COMPLETE DISSOLUTION TIME OF A RESIDUAL CERIA PARTICLE

A ceria particle left on a polished wafer can be removed by a reagent that diffuses to its surface and reacts there. For a sphere of initial radius R, the time to complete disappearance is

τ = (ρ/(M c)) [R/k + R²/(2D)].

This guide derives the formula from the premises below. At each "Predict" line, stop and write down your own answer before reading on.

PREMISES AND CONVENTIONS

P1. The particle is a dense sphere of radius r(t), with r(0) = R. Its mass density ρ and molar mass M are constant. Its surface is uniformly reactive, so it stays a sphere.

P2. One reagent molecule is consumed for each CeO₂ formula unit dissolved. The reaction is irreversible, and its products neither block the surface nor redeposit.

P3. The surface reaction is first order. It consumes k C_s moles of reagent per unit area and time, where C_s is the reagent concentration in the liquid at the surface. The constant k has the unit of a velocity.

P4. The liquid is stagnant. Reagent moves by Fick diffusion with constant coefficient D and does not react within the liquid. Far from the particle its concentration stays at c.

P5. The wall's shielding is neglected: the sphere is treated as if unbounded liquid surrounded it on all sides.

P6. The concentration field is quasi-steady. At each moment it is the steady field belonging to the present radius r, and the motion of the surface is left out of the diffusion balance.

Concentrations are in moles per volume. The distance from the centre of the sphere is x, so the liquid occupies x > r. The flux J is the number of moles of reagent arriving per unit area and time at the particle surface, counted positive toward the particle.

STEP 1. DIFFUSION TO THE SPHERE

Predict: draw a larger, concentric sphere of radius x around the particle. Does the total reagent flow through it depend on x?

It does not. Between the two spheres reagent is neither stored (P6) nor consumed (P4), so whatever crosses the outer sphere reaches the particle. Fick's law gives an inward flux D dC/dx at distance x. Equating the total flows,

4πx² D dC/dx = 4πr² J.

Hence

dC/dx = J r²/(D x²).

Integrate from the surface, where C = C_s, to infinity, where C = c. Since the integral of 1/x² from r to infinity is 1/r,

c − C_s = J r/D.   (1)

Integrating from x to infinity instead gives the whole profile:

C(x) = c − J r²/(D x).

STEP 2. JOINING DIFFUSION TO REACTION

Equation (1) contains two unknowns, J and C_s. A second relation is needed.

Predict: which premise supplies it?

It is P3. In the quasi-steady state, reagent is consumed at the surface as fast as it arrives:

J = k C_s, so C_s = J/k.   (2)

Insert (2) into (1):

c = J/k + J r/D = J (1/k + r/D).

Therefore

J = c/(1/k + r/D).   (3)

The terms 1/k and r/D act as two resistances in series. The first belongs to the surface reaction and the second to diffusion. They are equal at r = D/k.

Predict: as the particle shrinks, does the flux per unit area rise or fall?

It rises, because the denominator of (3) decreases with r. As r tends to zero, the diffusion resistance vanishes and J tends to k c. The flux remains finite down to the last moment.

STEP 3. FROM REAGENT FLUX TO SHRINKING RADIUS

The sphere contains

n = (4/3)πr³ ρ/M

moles of CeO₂. By the chain rule,

dn/dt = 4πr² (ρ/M) dr/dt.

Reagent arrives at the total rate 4πr² J. By P2, formula units leave at that same rate, so

4πr² (ρ/M) dr/dt = −4πr² J.

Predict: what happens to the surface area?

It cancels. With (3), the radius obeys

dr/dt = −(M/ρ) J = −(M c/ρ)/(1/k + r/D).   (4)

The minus sign expresses shrinkage.

STEP 4. INTEGRATING TO THE END

Separate the variables in (4):

dt = −(ρ/(M c)) (1/k + r/D) dr.

Integrate from radius R at time zero to radius r at time t. The minus sign reverses the limits of the radius integral, giving

t = (ρ/(M c)) [(R − r)/k + (R² − r²)/(2D)].   (5)

Predict: what value of r marks complete dissolution, and where does the factor 1/2 come from?

The particle is gone at r = 0. Setting r = 0 in (5) gives

τ = (ρ/(M c)) [R/k + R²/(2D)].   (6)

The factor 1/2 comes from integrating a diffusion resistance that falls linearly with r. Its average over the radii from R to zero is R/(2D), half its initial value. The reaction resistance stays at 1/k throughout, so its term has no such factor.

Check the units. The factor ρ/(M c) is the molar concentration of CeO₂ in the solid divided by the reagent concentration, a pure number. Both R/k and R²/D are times. Thus τ is a time.

STEP 5. THE RADIUS AT ANY EARLIER MOMENT

Equation (5) gives time as a function of radius. To reverse it, define λ = D/k and multiply (5) by 2D M c/ρ:

2D M c t/ρ = 2λ(R − r) + R² − r².

Adding and subtracting λ² turns the right side into a difference of squares:

2D M c t/ρ = (R + λ)² − (r + λ)².

Because r + λ is positive, the positive square root applies:

r(t) = −λ + √[(R + λ)² − 2D M c t/ρ], for 0 ≤ t ≤ τ.   (7)

At t = 0 this returns R. At t = τ, equation (6) gives 2D M c τ/ρ = R² + 2λR. The square root is then λ, and r = 0 as required.

STEP 6. TWO LIMITS AND A HALF-TIME QUESTION

Let k tend to infinity with the other parameters fixed. The reaction resistance disappears, and

τ → ρR²/(2M c D), r = R √(1 − t/τ).

Let D tend to infinity instead. The diffusion resistance disappears, and

τ → ρR/(M c k), r = R (1 − t/τ).

Doubling R therefore multiplies the dissolution time by four in the first limit and by two in the second.

Predict: after half the dissolution time, is half of the particle's volume left?

Less than half is left. The remaining volume fraction is (r/R)³. At t = τ/2 it equals 1/(2√2) in the diffusion limit and 1/8 in the reaction limit.

For finite k and D the fraction lies between these values. To see this, put u = r/R and b = kR/(2D). Dividing (5) by (6) gives

t/τ = [(1 − u) + b(1 − u²)]/(1 + b).

At u = 1/2 the numerator is 1/2 + 3b/4, which exceeds (1 + b)/2. The radius R/2 is thus reached after the half-time. At u = 1/√2 the numerator is 1 − 1/√2 + b/2, which is less than (1 + b)/2. That radius is reached before the half-time. Since r decreases steadily, at the half-time u lies between 1/2 and 1/√2. Cubing gives the stated bounds.

All three curves have already fallen below one half at the half-time. They show the remaining volume fraction (r/R)³ against t/τ for the diffusion limit, the reaction limit and b = 1, where the two terms of (6) are equal. Between start and end, the curve for b = 1 runs between the two limits.

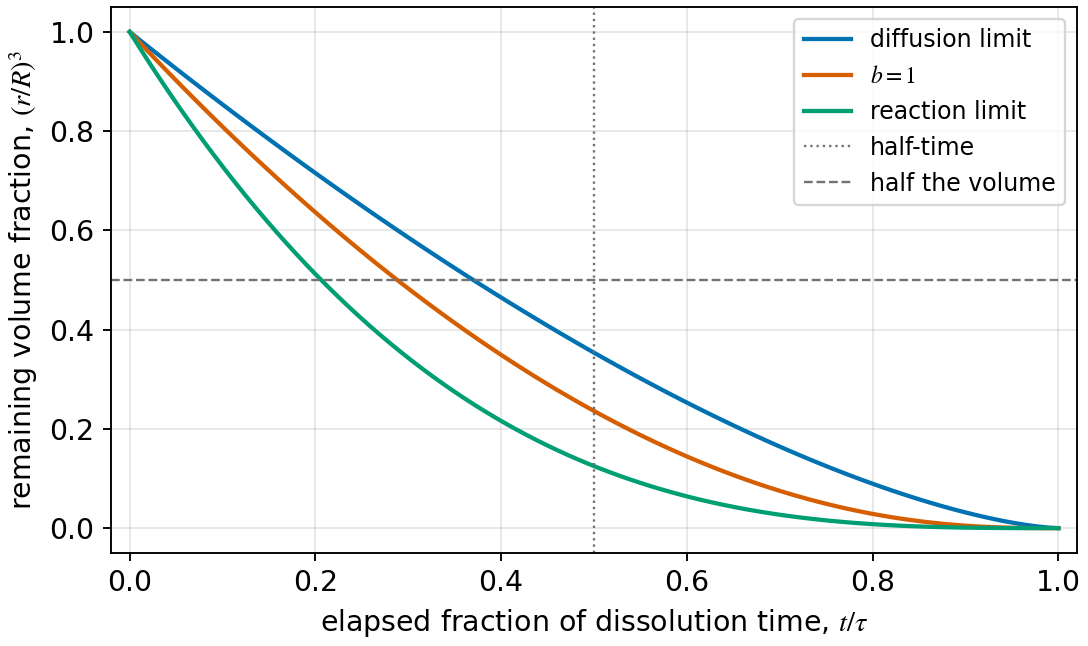

STEP 7. A CONSISTENCY CHECK ON THE QUASI-STEADY PREMISE

The time r²/D is the diffusion time over a distance equal to the radius. Ask how far the surface would recede during that time at its present speed.

Predict: which small ratio will control the answer?

Multiply the speed from (4) by r²/D and divide by r:

fractional recession = (M c/ρ) · k r/(D + k r).

The last factor is less than 1. The fractional recession is therefore less than M c/ρ, the ratio of reagent concentration in the liquid to CeO₂ concentration in the solid. A dilute reagent makes this ratio small. The surface then moves little while diffusion acts over one particle radius. This comparison concerns the region near the particle; P6 remains a premise for the whole field.

NUMERICAL ILLUSTRATION

Consider a ceria particle of diameter 50 nm in a dilute reductive citric acid solution. The radius is R = 25 nm. The reagent concentration is given as c = 10 mol/m³. Citric acid is treated as the single reagent of P2, with one molecule consumed per CeO₂ formula unit.

The given atomic masses are 140.12 amu for cerium and 16.00 amu for oxygen. One cerium and two oxygen atoms give M = 172.1 g/mol.

The remaining parameters are assumed for this model:

density ρ = 7.2 g/cm³
diffusion coefficient D = 6 × 10⁻¹⁰ m²/s
surface constant k = 10⁻⁶ m/s

Predict: which term in (6) will be larger, reaction or diffusion?

Their ratio, diffusion to reaction, is kR/(2D) = 2.08 × 10⁻⁵. The reaction term is more than a thousand times larger. Evaluating the two contributions separately:

reaction: ρR/(M c k) = 105 s
diffusion: ρR²/(2M c D) = 0.00218 s

Their sum is the complete dissolution time:

τ = 105 s.

At half this time, equation (7) gives a radius of 12.5 nm. The fraction of the original volume still present is 0.125, within the bounds of Step 6.

The bound from Step 7 is M c/ρ = 2.39 × 10⁻⁴. At its present speed, the surface thus recedes by less than one thousandth of the radius during the time r²/D.

These times belong to the model with its assumed density, diffusion coefficient and surface constant. Within that model, doubling c halves τ, because c enters (6) solely through the factor 1/c.